\section*{Office hours: electrons that return to a magnetron target}

\textbf{Lecturer:} An ion hits the target and releases $\gamma$ electrons on average. The magnetic field turns them back towards the target, so we need the number per ion that the discharge keeps. Call it $\gamma_{\mathrm{eff}}$. We work with this model:
\begin{itemize}
\item The target is the plane $z=0$. The plasma fills $z>0$ and has no electric field.
\item The cathode sheath is a potential step of height $U$ and zero thickness at the target. The magnetic field is uniform, of strength $B$, and parallel to the target. Target and field extend uniformly along the electron's drift.
\item Electrons have charge $-e$ and mass $m$, move nonrelativistically and leave the target with zero kinetic energy.
\item Gas atoms are at rest and act on electrons through energy-losing collisions, with cross-section $\sigma$.
\item An electron that comes back to the target is reflected without energy loss with probability $r$, and absorbed with probability $1-r$, whatever its history.
\end{itemize}

\subsection*{Problem 1. The length of one flight}

\emph{Find the path of an electron that meets no atom, and its length $L$ between leaving the target and returning to it.}

\medskip
\textbf{Student:} The sheath throws the electron away from the target. Why should it return at all?

\textbf{Lecturer:} Follow it. The step gives it the speed $v=\sqrt{2eU/m}$ along $+z$. Let the field point along $+y$ and put $\omega=eB/m$. The force $-e\,\mathbf v\times\mathbf B$ gives
\begin{equation}
\dot v_x=\omega v_z,\qquad \dot v_z=-\omega v_x .
\end{equation}
With $v_x=0$ and $v_z=v$ at $t=0$, the path is
\begin{equation}
x=\frac{v}{\omega}\,(1-\cos\omega t),\qquad z=\frac{v}{\omega}\,\sin\omega t .
\end{equation}
This is a circle of radius $v/\omega$ centred on the target plane. The electron is back at $z=0$ when $\omega t=\pi$, after half a circle.

\textbf{Student:} Then it slams into the target with the full energy $eU$.

\textbf{Lecturer:} It reaches the plasma side of the step with that energy, moving along $-z$. It must then climb the step, which costs $eU$. It arrives at the surface with zero kinetic energy, as it left. If it is reflected, the next flight is another half circle of the same size. The speed is constant along the path, so
\begin{equation}
L=\frac{\pi v}{\omega}=\frac{\pi}{B}\sqrt{\frac{2mU}{e}} .
\label{eq:L}
\end{equation}

\subsection*{Problem 2. The chance of an interaction in one flight}

\emph{The gas is ideal, with pressure $p$ and temperature $T$. Find the probability $f$ that an electron interacts before it returns, and show that one interaction keeps it off the target.}

\medskip
\textbf{Lecturer:} The atom density is $n=p/(k_{\mathrm B}T)$. Let $S(s)$ be the probability that no collision has happened after a path $s$. The speed is constant, so one value of $\sigma$ serves for the whole flight:
\begin{equation}
\frac{dS}{ds}=-n\sigma S,\qquad S(0)=1,\qquad S(L)=e^{-n\sigma L}.
\end{equation}
The interaction probability is therefore
\begin{equation}
f=1-e^{-\tau},\qquad \tau=n\sigma L=\frac{p\,\sigma L}{k_{\mathrm B}T}.
\label{eq:f}
\end{equation}

\textbf{Student:} But an electron that has collided still gyrates. It can come back to the target just as well.

\textbf{Lecturer:} Count its energy. Take the potential energy as zero in the plasma and $eU$ at the target surface. The electron started at the surface at rest, so its total energy is $eU$. The magnetic force does no work. A collision removes some energy $\Delta>0$, which leaves $eU-\Delta$. To stand on the surface it would need at least $eU$.

\textbf{Student:} So it gets to the foot of the step and is turned round there.

\textbf{Lecturer:} Yes, and later collisions with atoms at rest lower its energy further. One interaction retains the electron for the discharge. That is what I mean by ``useful''.

\subsection*{Problem 3. Adding up all the flights}

\emph{Find the fraction $P$ of emitted electrons that is finally retained, the fraction $A$ that is absorbed, and $\gamma_{\mathrm{eff}}$. Take $0<f\le 1$ and $0\le r\le 1$.}

\medskip
\textbf{Student:} I can do this one. Each visit to the target returns a fraction $r$, so there are $1+r+r^2+\dots=1/(1-r)$ flights. Each is useful with probability $f$, hence $P=f/(1-r)$.

\textbf{Lecturer:} Try $f=1/2$ and $r=3/4$.

\textbf{Student:} That gives $P=2$. Two retained electrons for each one emitted. What did I count twice?

\textbf{Lecturer:} You sent electrons back to the target that the gas had already retained. A further flight needs two things: no interaction, with probability $1-f$, and then reflection, with probability $r$. So one flight is followed by another with probability
\begin{equation}
q=r(1-f)<1 .
\end{equation}
The electron starts flight number $k$ with probability $q^{k-1}$ and interacts during it with probability $f$. Retention in different flights is mutually exclusive, so the probabilities add:
\begin{equation}
P=\sum_{k=1}^{\infty} f\,q^{k-1}=\frac{f}{1-q}=\frac{f}{1-r+fr}.
\label{eq:P}
\end{equation}
For your numbers this is $4/5$.

\textbf{Student:} How do I know that nothing has leaked away?

\textbf{Lecturer:} Calculate the absorbed fraction separately. In each flight that starts, the electron returns and is absorbed with probability $(1-f)(1-r)$:
\begin{equation}
A=\frac{(1-f)(1-r)}{1-r+fr},\qquad
P+A=\frac{f+(1-f)(1-r)}{1-r+fr}=1 .
\label{eq:A}
\end{equation}
Every emitted electron ends up in one of the two groups. An ion releases $\gamma$ electrons on average, and averages add, so
\begin{equation}
\boxed{\;\gamma_{\mathrm{eff}}=\gamma P=\frac{\gamma f}{1-r+fr}\;}
\label{eq:geff}
\end{equation}

\textbf{Student:} Is that also what an ammeter in the target lead would count?

\textbf{Lecturer:} For the electron part, yes. Per ion, $\gamma$ electrons leave and $\gamma A$ are taken back for good. The net loss is $\gamma(1-A)=\gamma_{\mathrm{eff}}$. A reflected electron returns and leaves again, so it adds nothing to the balance.

\subsection*{Problem 4. What reflection does to the pressure dependence}

\emph{Find the mean number of flights $\bar N$ and the logarithmic slope of $\gamma_{\mathrm{eff}}$ with pressure, at fixed $\gamma$, $r$, $U$, $B$, $\sigma$ and $T$.}

\medskip
\textbf{Student:} If the target reflects strongly, the electron gets chance after chance. Surely the pressure then stops mattering.

\textbf{Lecturer:} Let us see how many chances it gets. Flight $k$ is started with probability $q^{k-1}$, so
\begin{equation}
\bar N=\sum_{k=1}^{\infty}q^{k-1}=\frac{1}{1-r+fr},\qquad P=f\bar N .
\label{eq:N}
\end{equation}
More gas raises $f$ but lowers $\bar N$ when $r>0$. Differentiating the logarithm of $P$ gives
\begin{equation}
\frac{\partial\ln P}{\partial\ln f}=1-\frac{fr}{1-r+fr}=\frac{1-r}{1-r+fr}.
\end{equation}
By \eqref{eq:f}, $\tau$ is proportional to $p$, and
\begin{equation}
\frac{d\ln f}{d\ln p}=\frac{\tau e^{-\tau}}{1-e^{-\tau}}=\frac{\tau}{e^{\tau}-1}.
\end{equation}
The chain rule yields
\begin{equation}
\frac{d\ln\gamma_{\mathrm{eff}}}{d\ln p}=\frac{\tau}{e^{\tau}-1}\;\frac{1-r}{1-r+fr}.
\label{eq:slope}
\end{equation}

\textbf{Student:} The last factor goes to zero as $r\to1$. So I was right.

\textbf{Lecturer:} In that limit, at fixed $f>0$, you are: $P\to1$ and every electron is retained. For $r<1$, compare $fr$ with $1-r$. When they are equal, the last factor is $1/2$. When $fr$ is the smaller, the factor lies above $1/2$, and a good part of the pressure dependence survives. A large $r$ alone does not settle the matter.

\subsection*{Problem 5. A tungsten target in argon}

\emph{Apply the result to a model of a strongly reflecting tungsten target in argon at 0.5 Pa. The assumed parameters are a gas temperature of 300 K, a sheath voltage of 300 V, a field of 20 mT, a cross-section of 0.03 nm$^2$, a reflection probability $r=0.8$ and an emission yield $\gamma=0.1$.}

\medskip
\textbf{Lecturer:} Start with the flight. Equation \eqref{eq:L} gives $L=9.17$ mm. The mean free path $1/(n\sigma)$ is 276 mm. Their ratio is $\tau=0.0332$, and \eqref{eq:f} gives
\begin{equation}
f=0.0327.
\end{equation}

\textbf{Student:} So without reflection we would keep a fraction 0.0327 of the electrons. With $r=0.8$ I expect to keep most of them.

\textbf{Lecturer:} Put the numbers into \eqref{eq:N}, \eqref{eq:P} and \eqref{eq:geff}:
\begin{equation}
\bar N=4.42,\qquad P=0.145,\qquad \gamma_{\mathrm{eff}}=0.0145.
\end{equation}

\textbf{Student:} The target reflects most of what comes back, and still most electrons are lost?

\textbf{Lecturer:} In each flight two endings compete. Retention has probability $f=0.0327$, absorption has probability $(1-f)(1-r)=0.193$. The second is larger, so absorption wins overall. Reflection multiplies the yield by $\bar N$ compared with $r=0$.

\textbf{Student:} How reflective would the target have to be to keep half of them?

\textbf{Lecturer:} Set $P=1/2$ in \eqref{eq:P}. Then $1-r+fr=2f$, and
\begin{equation}
r_{1/2}=\frac{1-2f}{1-f}=0.966,
\end{equation}
which is above the assumed value.

\textbf{Student:} Then I would rather double the pressure.

\textbf{Lecturer:} With the other parameters fixed, $\tau$ doubles and $f$ becomes 0.0643. The effective yield rises to 0.0256, a factor of 1.77, while $f$ itself rises by a factor of 1.97. The difference is the drop in $\bar N$. The local slope from \eqref{eq:slope} at 0.5 Pa is 0.870. Here $fr=0.0261$ is smaller than $1-r$, so the pressure still counts.

The stronger the reflection, the lower the pressure at which the retained fraction begins to level off. The plot shows $P$ against $p$ for four values of $r$, with the gas temperature held at 300 K, the sheath voltage at 300 V, the field at 20 mT and the cross-section at 0.03 nm$^2$. At low pressure the curves lie far apart, and at high pressure they all approach full retention.

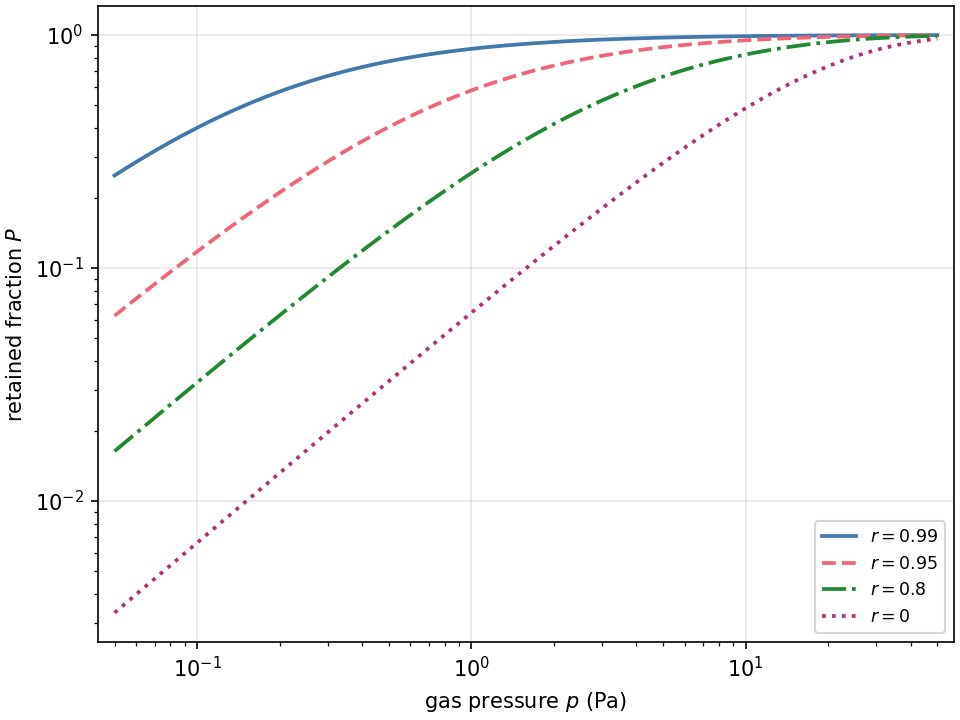

\textbf{Student:} And the ammeter?

\textbf{Lecturer:} For singly charged ions, each ion contributes one elementary charge to the target current and the net electron loss contributes $\gamma_{\mathrm{eff}}$. The electron share is
\begin{equation}
\frac{\gamma_{\mathrm{eff}}}{1+\gamma_{\mathrm{eff}}}=1.42\,\%.
\end{equation}
If all emitted electrons were retained, the share would be $\gamma/(1+\gamma)=9.09\,\%$. These values belong to the model with its assumed parameters.